# Vector transmission cross coefficient for unpolarised light

## Question

A projection lens with a vector pupil matrix images a thin mask under partially coherent, unpolarised illumination.

(a) Find the image field produced by one source point and one polarisation state.
(b) Average over polarisation and source, and identify the transmission cross coefficient (TCC).
(c) Show that the TCC is Hermitian and positive semidefinite.
(d) Write the vector image as an incoherent sum of non-negative coherent-system intensities.
(e) Apply the result to equal lines and spaces, a two-point dipole source and a birefringent lens.
(f) Evaluate the image contrast for a pitch of 90 nm.

## Premises and conventions

Lateral coordinates $\mathbf x=(x,y)$ are scaled to the image side. Spatial frequencies are image-side frequencies, and a plane wave has the lateral factor $e^{2\pi i\mathbf f\cdot\mathbf x}$. The superscript $H$ denotes the conjugate transpose, and a star denotes the complex conjugate.

1. **Mask.** The mask multiplies both transverse field components by the same function $m(\mathbf x)$, whatever the direction of incidence. Its spectrum $\hat m$ is square integrable, with
$$m(\mathbf x)=\int \hat m(\mathbf f_1)\,e^{2\pi i\mathbf f_1\cdot\mathbf x}\,d^2f_1 .$$
Periodic masks are treated in part (d) by sums over orders.

2. **Source.** Different source points are mutually incoherent. Their weight satisfies $S(\mathbf f)\ge 0$ and $\int S\,d^2f=1$, and it vanishes outside a bounded region. Point sources are allowed as delta functions in $S$.

3. **Polarisation.** The wave from each source point has a random Jones vector $\mathbf a=(a_x,a_y)^T$ with unit mean intensity. Unpolarised light means
$$\langle \mathbf a\,\mathbf a^H\rangle=\tfrac12\,\mathbf 1_2 .$$

4. **Lens.** The lens is linear and shift invariant. A wave that enters the pupil at frequency $\mathbf f'$ with Jones vector $\mathbf a$ leaves with the three-component electric field $Q(\mathbf f')\mathbf a$. The $3\times2$ matrix $Q$ is bounded and vanishes for $|\mathbf f'|>\mathrm{NA}/\lambda$. It contains aperture, aberrations, apodisation, birefringence and the turning of the field vector.

5. **Image signal.** The image is $I=\langle \mathbf E^H\mathbf E\rangle$, the sum of the three mean squared field components in a homogeneous medium of index $n$.

## Solution to (a): field from one source point

Source point $\mathbf f$ illuminates the mask with $\mathbf a\,e^{2\pi i\mathbf f\cdot\mathbf x}$. By premise 1 the field behind the mask is

$$\mathbf a\,m(\mathbf x)\,e^{2\pi i\mathbf f\cdot\mathbf x}
=\mathbf a\int\hat m(\mathbf f_1)\,e^{2\pi i(\mathbf f+\mathbf f_1)\cdot\mathbf x}\,d^2f_1 .$$

The mask frequency $\mathbf f_1$ therefore enters the pupil at $\mathbf f+\mathbf f_1$. By premise 4 each plane wave is multiplied by $Q(\mathbf f+\mathbf f_1)$, so that

$$\mathbf E(\mathbf x;\mathbf f,\mathbf a)=e^{2\pi i\mathbf f\cdot\mathbf x}\int Q(\mathbf f+\mathbf f_1)\,\mathbf a\;\hat m(\mathbf f_1)\,e^{2\pi i\mathbf f_1\cdot\mathbf x}\,d^2f_1 .$$

The integral converges, because $Q$ is bounded with bounded support and a square-integrable function is integrable on a bounded region.

## Solution to (b): average over polarisation and source

The factor $e^{2\pi i\mathbf f\cdot\mathbf x}$ has modulus one and cancels in the intensity:

$$\mathbf E^H\mathbf E=\iint \mathbf a^HQ^H(\mathbf f+\mathbf f_2)\,Q(\mathbf f+\mathbf f_1)\,\mathbf a\;\hat m(\mathbf f_1)\hat m^*(\mathbf f_2)\,e^{2\pi i(\mathbf f_1-\mathbf f_2)\cdot\mathbf x}\,d^2f_1\,d^2f_2 .$$

For any $2\times2$ matrix $B$, the number $\mathbf a^HB\mathbf a$ equals $\mathrm{Tr}[B\,\mathbf a\mathbf a^H]$. Premise 3 then gives

$$\langle\mathbf a^HB\,\mathbf a\rangle=\mathrm{Tr}\big[B\,\langle\mathbf a\mathbf a^H\rangle\big]=\tfrac12\mathrm{Tr}\,B .$$

Set $B=Q^H(\mathbf f+\mathbf f_2)Q(\mathbf f+\mathbf f_1)$ and use the cyclic property of the trace:

$$\tfrac12\mathrm{Tr}\big[Q^H(\mathbf f+\mathbf f_2)\,Q(\mathbf f+\mathbf f_1)\big]=\tfrac12\mathrm{Tr}\big[Q(\mathbf f+\mathbf f_1)\,Q^H(\mathbf f+\mathbf f_2)\big].$$

By premise 2 the intensities of the source points add with weight $S$. All integrands are absolutely integrable, since $Q$ and the source have bounded support and $S$ has unit total weight. Fubini's theorem therefore allows the source integral to be done first:

$$I(\mathbf x)=\iint T(\mathbf f_1,\mathbf f_2)\,\hat m(\mathbf f_1)\,\hat m^*(\mathbf f_2)\,e^{2\pi i(\mathbf f_1-\mathbf f_2)\cdot\mathbf x}\,d^2f_1\,d^2f_2,$$

$$\boxed{\;T(\mathbf f_1,\mathbf f_2)=\frac12\int S(\mathbf f)\,\mathrm{Tr}\big[Q(\mathbf f+\mathbf f_1)\,Q^H(\mathbf f+\mathbf f_2)\big]\,d^2f\;}$$

The function $T$ is the vector TCC. It contains the source and the lens, while the mask enters through $\hat m$.

## Solution to (c): Hermitian and positive semidefinite

**Hermitian.** For any square matrix $M$, $(\mathrm{Tr}\,M)^*=\mathrm{Tr}\,M^H$. Since $S$ is real,

$$T^*(\mathbf f_2,\mathbf f_1)=\frac12\int S(\mathbf f)\,\mathrm{Tr}\Big[\big(Q(\mathbf f+\mathbf f_2)Q^H(\mathbf f+\mathbf f_1)\big)^H\Big]d^2f
=T(\mathbf f_1,\mathbf f_2).$$

**Positive semidefinite.** Written in components, the trace is

$$\mathrm{Tr}\big[Q(\mathbf f+\mathbf f_1)Q^H(\mathbf f+\mathbf f_2)\big]=\sum_{i=1}^{3}\sum_{j=1}^{2}Q_{ij}(\mathbf f+\mathbf f_1)\,Q_{ij}^*(\mathbf f+\mathbf f_2).$$

Let $g$ be any square-integrable function. In each term of the sum the two frequency integrals separate, and the second is the complex conjugate of the first:

$$\iint g^*(\mathbf f_1)\,T(\mathbf f_1,\mathbf f_2)\,g(\mathbf f_2)\,d^2f_1d^2f_2
=\frac12\int S(\mathbf f)\sum_{i,j}\left|\int g^*(\mathbf f_1)\,Q_{ij}(\mathbf f+\mathbf f_1)\,d^2f_1\right|^2d^2f\;\ge 0 .$$

The inequality follows from $S\ge0$.

## Solution to (d): sum of coherent systems

Choose $g(\mathbf f_1)=\hat m^*(\mathbf f_1)e^{-2\pi i\mathbf f_1\cdot\mathbf x}$ in the last equation. The left side becomes $I(\mathbf x)$, and

$$I(\mathbf x)=\frac12\int S(\mathbf f)\sum_{i,j}\left|\int Q_{ij}(\mathbf f+\mathbf f_1)\,\hat m(\mathbf f_1)\,e^{2\pi i\mathbf f_1\cdot\mathbf x}\,d^2f_1\right|^2d^2f .$$

Each source point thus contributes six scalar coherent images, one for each pair of output component $i$ and input component $j$. Their intensities add.

A second decomposition removes the source integral. The kernel $T$ is bounded because $Q$ is bounded and $S$ has unit weight. It vanishes outside a bounded region because the pupil and the source are bounded. Hence $T$ is square integrable and defines a compact Hermitian operator. The spectral theorem supplies orthonormal eigenfunctions $\phi_k$ with real eigenvalues $\lambda_k$, and part (c) gives $\lambda_k\ge0$. With the same $g$,

$$\boxed{\;I(\mathbf x)=\sum_k\lambda_k\left|\int\phi_k(\mathbf f_1)\,\hat m(\mathbf f_1)\,e^{2\pi i\mathbf f_1\cdot\mathbf x}\,d^2f_1\right|^2,\qquad \lambda_k\ge0\;}$$

Each term is the intensity of a scalar coherent system with pupil function $\phi_k$, weighted by $\lambda_k$.

**Periodic mask.** For $m(x)=\sum_k m_k e^{2\pi ikx/p}$ the integrals over mask frequency become sums over orders at $f_x=k/p$. Finitely many orders enter, because source and pupil are bounded. The same algebra gives

$$I(x)=\sum_{k,l}T_{kl}\,m_k\,m_l^*\,e^{2\pi i(k-l)x/p},$$

where $T_{kl}$ is the TCC taken at the frequencies $k/p$ and $l/p$. This finite matrix is Hermitian and positive semidefinite by the argument of part (c), with sums in place of integrals over $\mathbf f_1$ and $\mathbf f_2$.

## Solution to (e): dipole, lines and birefringent lens

**Orders.** The lines run along $y$ and have pitch $p$. The source consists of two points at $f_x=\pm f_0$ with $f_0=1/(2p)$, each of weight $\tfrac12$. From the pole at $+f_0$, order $k$ enters the pupil at $(k+\tfrac12)/p$. If

$$\frac{\lambda}{2p}<\mathrm{NA}<\frac{3\lambda}{2p},$$

orders $0$ and $-1$ pass at $+f_0$ and $-f_0$. From the pole at $-f_0$, orders $0$ and $+1$ pass at $-f_0$ and $+f_0$. All passing waves make the same angle $\theta$ with the axis in the image medium:

$$\sin\theta=\frac{\lambda}{2pn}.$$

**Turning of the field vector.** The object-side rays are taken as parallel to the axis. The image-side directions are $(\pm\sin\theta,0,\cos\theta)$. The $y$ component is perpendicular to the plane of incidence and keeps its direction. The $x$ component turns with the ray and becomes $(\cos\theta,0,\mp\sin\theta)$, which is perpendicular to the ray. Hence

$$G_\pm=\begin{pmatrix}\cos\theta&0\\0&1\\\mp\sin\theta&0\end{pmatrix},\qquad
G_-^TG_+=\begin{pmatrix}\cos2\theta&0\\0&1\end{pmatrix},$$

where $\cos^2\theta-\sin^2\theta=\cos2\theta$ was used.

**Birefringence.** The model lens acts as a lossless retarder with retardance $\delta$ at both pupil points. One principal axis lies at $+\psi$ to the $x$ axis at $+f_0$ and at $-\psi$ at $-f_0$, so the pattern is mirror symmetric about the $y$ axis of the pupil. Rotating $\mathrm{diag}(e^{i\delta/2},e^{-i\delta/2})$ by $\pm\psi$ gives

$$J_\pm=\cos\tfrac\delta2\,\mathbf 1_2+i\sin\tfrac\delta2\,N_\pm,\qquad
N_\pm=\begin{pmatrix}\cos2\psi&\pm\sin2\psi\\\pm\sin2\psi&-\cos2\psi\end{pmatrix}.$$

The scalar transmission is taken as equal at the two points and normalised to one, so $Q(\pm f_0)=G_\pm J_\pm$.

**Overlap of the two pupil points.** Define

$$\kappa=\tfrac12\mathrm{Tr}\big[Q(+f_0)Q^H(-f_0)\big]=\tfrac12\mathrm{Tr}\big[G_-^TG_+\,J_+J_-^H\big].$$

Because $N_-$ is Hermitian,

$$J_+J_-^H=\cos^2\tfrac\delta2\,\mathbf 1_2+i\sin\tfrac\delta2\cos\tfrac\delta2\,(N_+-N_-)+\sin^2\tfrac\delta2\,N_+N_- .$$

The diagonal matrix $G_-^TG_+$ selects the diagonal elements of this product. The matrix $N_+-N_-$ has a zero diagonal. Both diagonal elements of $N_+N_-$ equal $\cos^22\psi-\sin^22\psi=\cos4\psi$. Both diagonal elements of $J_+J_-^H$ are therefore

$$\cos^2\tfrac\delta2+\sin^2\tfrac\delta2\cos4\psi=1-2\sin^2\tfrac\delta2\,\sin^22\psi .$$

With $\tfrac12(1+\cos2\theta)=\cos^2\theta$ this yields

$$\boxed{\;\kappa=\cos^2\theta\,\Big(1-2\sin^2\tfrac\delta2\,\sin^22\psi\Big)\;}$$

For $\psi=0$ the two retarders are equal, $J_+J_-^H=\mathbf 1_2$, and the birefringence drops out of $\kappa$.

**TCC matrix.** Since $J_\pm$ is unitary and $G_\pm^TG_\pm=\mathbf 1_2$, each passing wave has $\tfrac12\mathrm{Tr}[QQ^H]=1$. Order $0$ passes from both poles, and orders $\pm1$ pass from one pole each. No pole passes both $+1$ and $-1$. For the order sequence $(-1,0,+1)$ and real $\kappa$,

$$T=\frac12\begin{pmatrix}1&\kappa&0\\\kappa&2&\kappa\\0&\kappa&1\end{pmatrix}.$$

**Image.** Put the centre of a space at $x=0$. Equal opaque lines and clear spaces have

$$m_0=\tfrac12,\qquad m_{\pm1}=\int_{-1/4}^{1/4}\cos(2\pi t)\,dt=\frac1\pi .$$

Let $\varphi=2\pi x/p$. The diagonal elements contribute $m_0^2+\tfrac12m_1^2+\tfrac12m_1^2$. The four off-diagonal elements contribute $4\cdot\tfrac12\kappa\,m_0m_1\cos\varphi$ after their imaginary parts cancel in pairs. Hence

$$I(x)=m_0^2+m_1^2+2\kappa\,m_0m_1\cos\varphi .$$

A clear mask has $m_0=1$ and $m_{\pm1}=0$, which gives $I=1$, so $I$ is the intensity relative to the clear field. The signed contrast is

$$V=\frac{I(0)-I(p/2)}{I(0)+I(p/2)}=\frac{2\kappa\,m_0m_1}{m_0^2+m_1^2}.$$

**Coherent systems.** The vector $(1,0,-1)$ is an eigenvector of $T$ with eigenvalue $\tfrac12$. For $\kappa\neq0$, insert $(1,\beta,1)$ into the eigenvalue equation. Its first row gives $\beta=(2\lambda-1)/\kappa$, where $\lambda$ here denotes the eigenvalue. Its middle row gives $\kappa+\beta=\lambda\beta$, so $(2\lambda-1)(\lambda-1)=\kappa^2$ and

$$\lambda_\pm=\frac{3\pm\sqrt{1+8\kappa^2}}4,\qquad \beta_\pm=\frac{2\lambda_\pm-1}{\kappa}.$$

Both eigenvalues are non-negative because $\kappa^2\le1$. After normalisation of the eigenvectors, the image is the sum of three squares:

$$I(x)=m_1^2\sin^2\varphi+\sum_{\pm}\lambda_\pm\,\frac{(\beta_\pm m_0+2m_1\cos\varphi)^2}{2+\beta_\pm^2}.$$

## Solution to (f): numerical illustration

The given data are a vacuum wavelength of 193 nm, a pitch of 90 nm and a numerical aperture of 1.2. The model assumes an image-medium index of 1.44, a lens retardance of 10 nm and an axis angle $\psi$ of 30°. The results below are those of this model.

The two-wave condition holds, since $\lambda/(2p)$ is 1.07 and $3\lambda/(2p)$ is 3.22. The retardance in radians is $2\pi$ times the retardance length divided by the wavelength.

| Quantity | Value |
|---|---|
| Angle $\theta$ in the image medium | 48.1° |
| Retardance $\delta$ | 0.326 rad |
| $\kappa$ without birefringence, $\cos^2\theta$ | 0.446 |
| $\kappa$ with birefringence | 0.428 |
| Contrast $V$ without birefringence | 0.404 |
| Contrast $V$ with birefringence | 0.388 |
| Relative intensity at the space centre, $I(0)$ | 0.488 |
| Relative intensity at the line centre, $I(p/2)$ | 0.215 |
| Eigenvalue $\lambda_+$ | 1.14 |
| Eigenvalue $\lambda_-$ | 0.357 |

Without birefringence, $y$-polarised light has the overlap $1$ and $x$-polarised light has the overlap $\cos2\theta$, which is −0.109. The negative sign means that the $x$-polarised image has reversed contrast. The unpolarised overlap is the mean of the two values, $\cos^2\theta$.

This averaging of the two polarisations is plotted as the signed contrast $V$ without birefringence against the pitch, within the two-wave range, for a wavelength of 193 nm and an index of 1.44, with the poles kept at $f_0=1/(2p)$. The $y$-polarised contrast does not depend on the pitch, while the $x$-polarised contrast falls towards small pitches and changes sign at 94.8 nm, where $\cos2\theta=0$. The unpolarised contrast lies midway between them and stays positive.

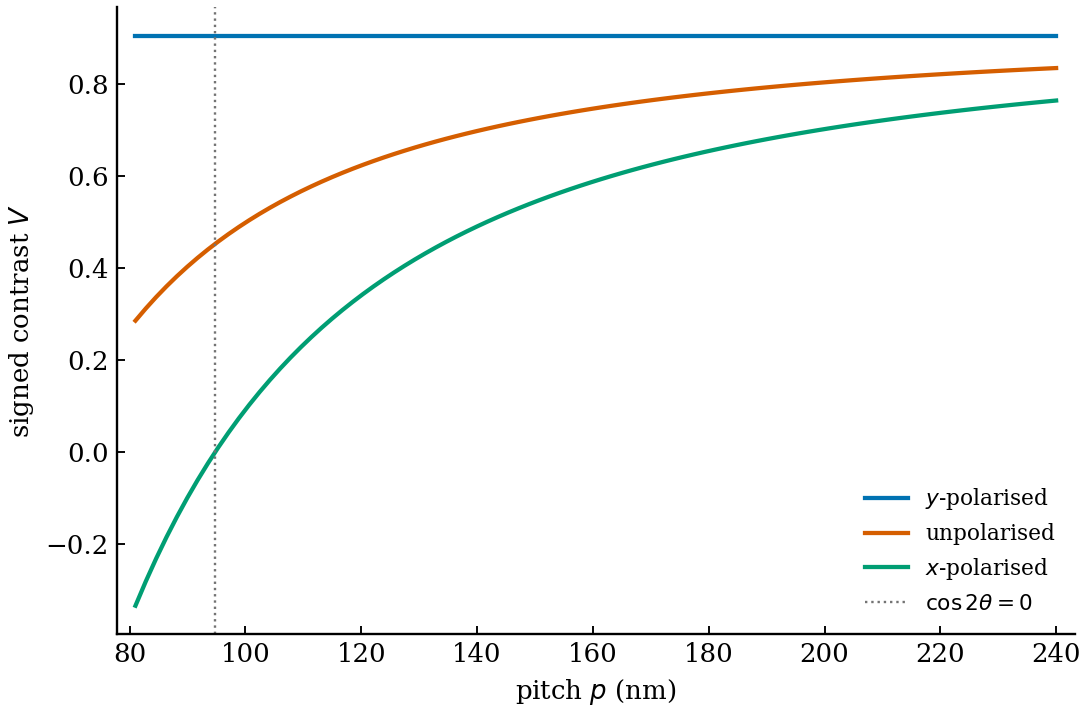

The birefringence lowers the contrast by the fraction $2\sin^2(\delta/2)\sin^22\psi$, which is 3.94 percent.

At the space centre the coherent system with eigenvalue $\tfrac12$ contributes zero. The systems with $\lambda_+$ and $\lambda_-$ contribute 0.474 and 0.0135, and their sum is $I(0)$.

**Final answer:** the unpolarised dipole image of the 90 nm pitch has a contrast of 0.388 in the model with the birefringent lens.